**At "the model Hamiltonian".** Atomic units are used: energies in hartree, lengths in bohr, $l$ and $s$ in units of $\hbar$, and $\alpha$ is the fine-structure constant. The premises are:

1. Each $n=2$ electron moves in the potential $-Q/r$. The screened charge is $Q=Z-\sigma$, with $Z$ the nuclear charge and $\sigma$ constant along the sequence. The 2s and 2p orbitals share the same $Q$.
2. The outer electrons repel each other through $1/r_{12}$.
3. The relativistic part is the one-electron spin–orbit term $\xi(r)\,\mathbf l\cdot\mathbf s$, with
$$\xi(r)=\frac{\alpha^2}{2}\frac1r\frac{d}{dr}\left(-\frac Qr\right)=\frac{\alpha^2Q}{2r^3}.$$
4. States are built from $n=2$ orbitals. For $2s^22p^2$ one configuration is kept.

**At "$\zeta\propto Z^4$ but $F^k\propto Z$".** Put $x=Qr$. A hydrogenic orbital of charge $Q$ is then a fixed function of $x$ times $Q^{3/2}$. Hence $\langle r^{-3}\rangle\propto Q^3$, and the prefactor of $\xi$ adds one more power. The repulsion $1/r_{12}$ is an inverse length, so each of its integrals is $Q$ times a pure number. Four powers against one leave three for the ratio. The pure numbers follow from
$$R_{2p}=\frac{Q^{3/2}}{2\sqrt6}\,x\,e^{-x/2},\qquad R_{2s}=\frac{Q^{3/2}}{2\sqrt2}\,(2-x)\,e^{-x/2}.$$

**At "$\zeta_{2p}=\alpha^2Z^4/48$".** The radial average is
$$\langle r^{-3}\rangle=\frac{Q^3}{24}\int_0^\infty x\,e^{-x}dx=\frac{Q^3}{24},\qquad \zeta=\frac{\alpha^2Q}{2}\,\frac{Q^3}{24}=\frac{\alpha^2Q^4}{48}.$$

**At "$F^2(2p,2p)=45Z/512$".** The kernel is $r_<^2/r_>^3$. The two orderings of the radii contribute equally, so take $x<y$ and double:
$$F^2=\frac{2Q}{24^2}\int_0^\infty x^6e^{-x}\left[\int_x^\infty y\,e^{-y}dy\right]dx .$$
The bracket is $(x+1)e^{-x}$, and therefore
$$F^2=\frac{Q}{288}\left(\frac{7!}{2^8}+\frac{6!}{2^7}\right)=\frac{45}{512}\,Q .$$

**At "$G^1(2s,2p)$ has the same value".** Each electron now carries the overlap density $(2-x)x^3e^{-x}/(8\sqrt3)$, and the kernel is $r_</r_>^2$:
$$G^1=\frac{2Q}{192}\int_0^\infty(2-x)x^4e^{-x}\left[\int_x^\infty(2-y)\,y\,e^{-y}dy\right]dx .$$
The bracket is $2(x+1)e^{-x}-(x^2+2x+2)e^{-x}=-x^2e^{-x}$. Hence
$$G^1=\frac{Q}{96}\left(\frac{7!}{2^8}-2\,\frac{6!}{2^7}\right)=\frac{45}{512}\,Q .$$

**At "the coupling parameter": superscript or subscript?** The superscript integral $F^2$ and the subscript parameter $F_2=F^2/25$ differ by a factor of 25. The factor 25 comes from the angular integrals of $p^2$. Write $m^\pm$ for an orbital with $m_l=m$ and spin up or down. The average of $P_2(\cos\vartheta)$ is $-1/5$ for $m=\pm1$ and $2/5$ for $m=0$. The integral of $Y_{11}^*\,C^2_1\,Y_{10}$, with $C^2_q=\sqrt{4\pi/5}\,Y_{2q}$, is $\sqrt3/5$.

- The determinant $|1^+,1^-|$ has $M_L=2$, so it is pure $^1D$. Opposite spins give no exchange: $E(^1D)=F^0+F^2/25=F^0+F_2$.
- The determinant $|1^+,0^+|$ has $M_L=M_S=1$, so it is pure $^3P$. Its direct part is $-2F^2/25$ and its exchange part is $-3F^2/25$: $E(^3P)=F^0-5F_2$.
- Three determinants have $M_L=M_S=0$, with diagonal energies $F^0+F_2$, $F^0+F_2$ and $F^0+4F_2$. Their sum equals $E(^3P)+E(^1D)+E(^1S)$, so $E(^1S)=F^0+10F_2$.

Closed s shells add the same energy to all these terms. The depth of $^3P$ below $F^0$ is $5F_2$, and it serves as the unit for $\zeta$:
$$\chi\equiv\frac{\zeta}{5F_2}=\frac{5\zeta}{F^2}=5\cdot\frac{512}{48\cdot45}\,\alpha^2Q^3=\frac{32}{27}\,\alpha^2Q^3 .$$

**At "$\zeta=5F_2$ near charge 25".** Setting $\chi=1$ gives
$$Q_*=\left(\frac{27}{32\,\alpha^2}\right)^{1/3},$$
which is 25.1. Had the superscript integral been used, the condition $\zeta=5F^2$ would require $Q^3$ to be 25 times larger, that is, a charge of 73.4.

**At "$Z^3$": which $Z$?** The cube belongs to $Q$. At constant $\sigma$,
$$\frac{d\ln\chi}{d\ln Z}=\frac{3Z}{Z-\sigma}.$$
For $\sigma>0$ this slope exceeds 3, and it tends to 3 as $Z\to\infty$. The later powers of $Q$ become powers of $Z$ in the same limit.

**At "mixing in $p^2$": the $J=2$ matrix without recoupling coefficients.** The largest $J$ in $p^2$ is 2, so the states with $M_J=2$ all have $J=2$. They are the two determinants $|1^+,0^+|$ and $|1^+,1^-|$ met above. The diagonal spin–orbit energy is $\zeta\sum m_lm_s$, which is $\zeta/2$ for the first and zero for the second. The term $\tfrac12l_+s_-$ turns $0^+$ into $1^-$ with amplitude $\tfrac12\sqrt2$. In the order $(^3P_2,{}^1D_2)$, and measured from $F^0$,
$$H_{J=2}=\begin{pmatrix}-5F_2+\zeta/2&\zeta/\sqrt2\\ \zeta/\sqrt2&F_2\end{pmatrix}.$$
At $F_2=0$ its eigenvalues are $-\zeta/2$ and $\zeta$. These are the sums of one-electron energies, $\zeta/2$ for $j=3/2$ and $-\zeta$ for $j=1/2$, as $jj$ coupling requires.

**At "$\theta^2$ of order $Z^6$".** Write the lower state as $\cos\theta\,|^3P_2\rangle-\sin\theta\,|^1D_2\rangle$ with $0<2\theta<\pi$. The matrix element to the orthogonal state vanishes when
$$\tan2\theta=\frac{\sqrt2\,\zeta}{6F_2-\zeta/2}=\frac{5\sqrt2\,\chi}{6-5\chi/2}.$$
With $\sin^2\theta=(1-\cos2\theta)/2$, the $^1D$ weight is
$$w=\sin^2\theta=\frac12\left[1-\frac{6-5\chi/2}{\sqrt{(6-5\chi/2)^2+50\chi^2}}\right].$$
For $\chi\to0$ this gives $w\to25\chi^2/72$, so $\theta^2\propto\alpha^4Q^6$. For $\chi\to\infty$ it gives $w\to2/3$. The sixth power thus belongs to weak mixing, and the weight saturates in the $jj$ limit.

How far does the weak-mixing law carry? The $^1D$ weight $w$ in the lower $J=2$ level is plotted against $\chi$, from the full formula and from its weak-mixing form. On the logarithmic axes the two curves run close together until $\chi$ nears 1; beyond that the full weight levels off towards 2/3, while the weak-mixing form keeps rising.

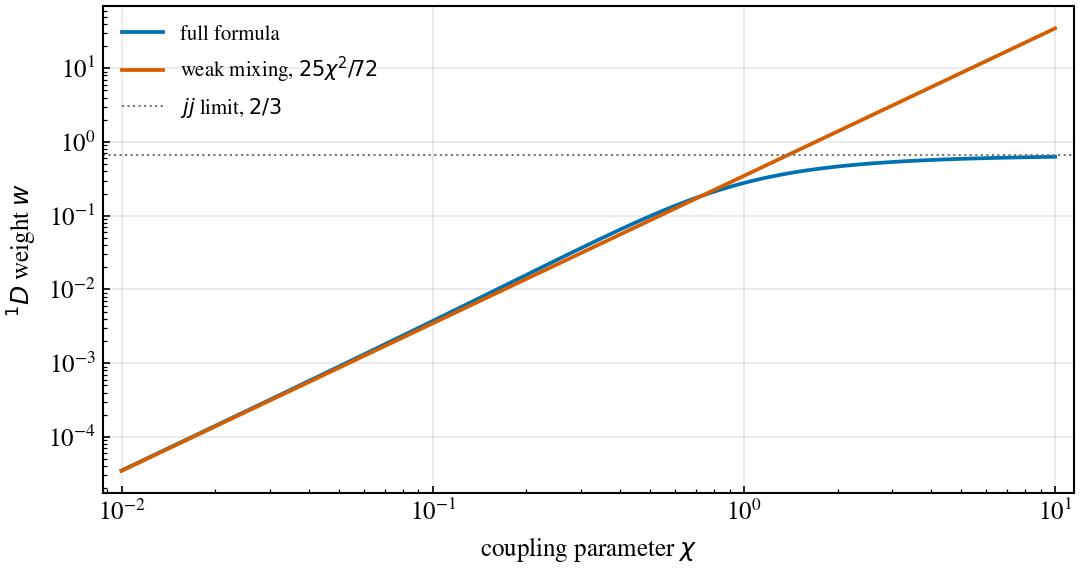

**At "the same for $2s2p$".** Take two outer electrons. The direct energy is $F^0(2s,2p)$, and the exchange integral is $G^1/3$, because the squared angular factor is $1/3$. Thus $^3P$ and $^1P$ lie at $F^0\mp G^1/3$. In $jj$ coupling the two $J=1$ states have spin–orbit energies $-\zeta$ and $\zeta/2$. The singlet diagonal element vanishes, since a single spin vector has zero average in a singlet. The trace then gives $-\zeta/2$ for $^3P_1$, and the determinant gives an off-diagonal element of size $\zeta/\sqrt2$. To first order the singlet amplitude in $^3P_1$ has the size
$$\theta_s=\frac{\zeta/\sqrt2}{2G^1/3}=\frac{3\zeta}{2\sqrt2\,G^1}=\frac{8\sqrt2}{45}\,\alpha^2Q^3,$$
so again $\theta_s^2\propto Q^6$.

**At "the decay energy is of order $Z$".** The orbitals 2s and 2p have the same one-electron energy $-Q^2/8$, which cancels in the transition $2s2p\,{}^3P_1\to{}^1S_0$. To zeroth order in $\zeta$, what remains is repulsion, of order $Q$. Its coefficient must be shown to be positive. The spherically averaged potential of a 2s or 2p electron, in units of $Q$, is
$$V(x)=\frac1x-e^{-x}\left(\frac1x+\frac34+\frac x4+kx^2\right),\qquad k_{2s}=\frac18,\quad k_{2p}=\frac1{24}.$$
Averaging it over the other electron's density gives, in units $u=Q/512$, the values $F^0(2s,2s)=77$, $F^0(2s,2p)=83$ and $F^0(2p,2p)=93$. With $G^1=F^2=45$ in these units, $2s2p\,{}^3P$ lies at $83-15=68$, below a pure $2s^2$ at 77.

The pure configuration is not an eigenstate, however. The state $2p^2\,{}^1S$ lies at $93+18=111$ and has the orbital form $(p_xp_x+p_yp_y+p_zp_z)/\sqrt3$. Each of its three parts couples to $2s^2$ with $G^1/3$, so the coupling is $G^1/\sqrt3=15\sqrt3$. The lower root is
$$\varepsilon_0=94-\sqrt{17^2+3\cdot15^2},$$
or 62.95. This is below 68, so $\omega=\kappa Q$ with $\kappa=(68-\varepsilon_0)/512$, or 0.00986. The lower state is $a\,|2s^2\rangle+b\,|2p^2\,{}^1S\rangle$, with $b/a=-(77-\varepsilon_0)/(15\sqrt3)$ and $a^2+b^2=1$. These coefficients do not depend on $Q$.

**At "the decay rate is of order $Z^7$": two paths.** The spin–orbit term opens two paths of the same order. It mixes $^1P_1$ into the upper state, and $2p^2\,{}^3P_0$ into the lower one. For $p^2$ with $J=0$ the $jj$ energies are $-2\zeta$ and $\zeta$. Trace and determinant give $-\zeta$ for $^3P_0$ and a coupling $\sqrt2\,\zeta$ to $^1S_0$. The phases of the two triplets are chosen so that both singlet–triplet couplings are positive.

Let $z$ stand for the sum over both electrons, between states with $M_J=0$, and let $d=\langle2s|z|2p_z\rangle$. The radial integral gives
$$d=\frac1{\sqrt3}\,\frac1{8\sqrt3\,Q}\int_0^\infty(2-x)x^4e^{-x}dx=-\frac3Q .$$
From the symmetric orbital function of $^1P$,
$$\langle2s^2|z|{}^1P\rangle=\sqrt2\,d,\qquad \langle2p^2\,{}^1S|z|{}^1P\rangle=\sqrt{2/3}\,d .$$
The triplet element follows from a selection rule. A one-electron operator cannot join $2s\,2p_{3/2}$ to $(2p_{1/2})^2$, because two orbitals differ. With the singlet component first, the spin–orbit eigenvectors of these states are $(\sqrt2,1)/\sqrt3$ and $(1,-\sqrt2)/\sqrt3$. The vanishing element then requires $\langle2p^2\,{}^3P_0|z|{}^3P_1\rangle=\sqrt{2/3}\,d$ as well.

First-order perturbation theory on both sides gives $T=\zeta\,d\,C/Q$, with
$$C=-\frac{256}{15}\left(a+\frac b{\sqrt3}\right)+\frac{2\cdot512}{\sqrt3}\,\frac{b}{\varepsilon_0-84}.$$
Here 84 is the energy of $2p^2\,{}^3P$ in units $u$. The value of $C$ is 3.03, so the two paths do not cancel. The powers are
$$T\propto Q^4\cdot Q^{-1}\cdot Q^{-1}=Q^2,\qquad |T|=\frac{\alpha^2Q^2|C|}{16}.$$
To leading order in $\zeta$, the electric-dipole rate from $J=1$ to $J=0$, in units of hartree$/\hbar$ and for wavelengths long against the ion, is
$$A=\frac43\,\alpha^3\omega^3T^2=\frac{\kappa^3C^2}{192}\,\alpha^7Q^7 .$$
Three powers come from $\omega^3$ and four from $T^2$. Equivalently, $\theta_s^2$ supplies six, and $\omega^3d^2$ supplies one.

**At "from $\mathrm O^{2+}$ to $\mathrm{Fe}^{20+}$": numbers for the carbon-like sequence.** The configuration is $2s^22p^2$. The screening constant is assumed to be $\sigma=$ 3, so the numbers below are those of the model. The last two rows give the $^1D$ weight in the lower $J=2$ level, from the full formula and from its weak-mixing form.

| Quantity | $\mathrm O^{2+}$ | $\mathrm{Si}^{8+}$ | $\mathrm{Fe}^{20+}$ |
|---|---|---|---|
| $Z$ | 8 | 14 | 26 |
| $Q$ | 5 | 11 | 23 |
| $\zeta$ (eV) | 0.0189 | 0.442 | 8.45 |
| $5F_2$ (eV) | 2.39 | 5.26 | 11.0 |
| $\chi$ | 0.00789 | 0.0840 | 0.768 |
| $w$ | 2.18 × 10⁻⁵ | 0.00261 | 0.200 |
| $25\chi^2/72$ | 2.16 × 10⁻⁵ | 0.00245 | 0.205 |

From the first ion to the last, $\chi$ grows by the factor $(Q_{\mathrm{Fe}}/Q_{\mathrm O})^3$, which is 97.3. The weight $w$ grows by 9180, less than the sixth power of the charge ratio, 9470. The condition $\zeta=5F_2$ falls at $Z=Q_*+\sigma$, or 28.1, beyond iron. Across the whole range from $\mathrm O^{2+}$ to $\mathrm{Fe}^{20+}$ the model therefore keeps $\zeta<5F_2$.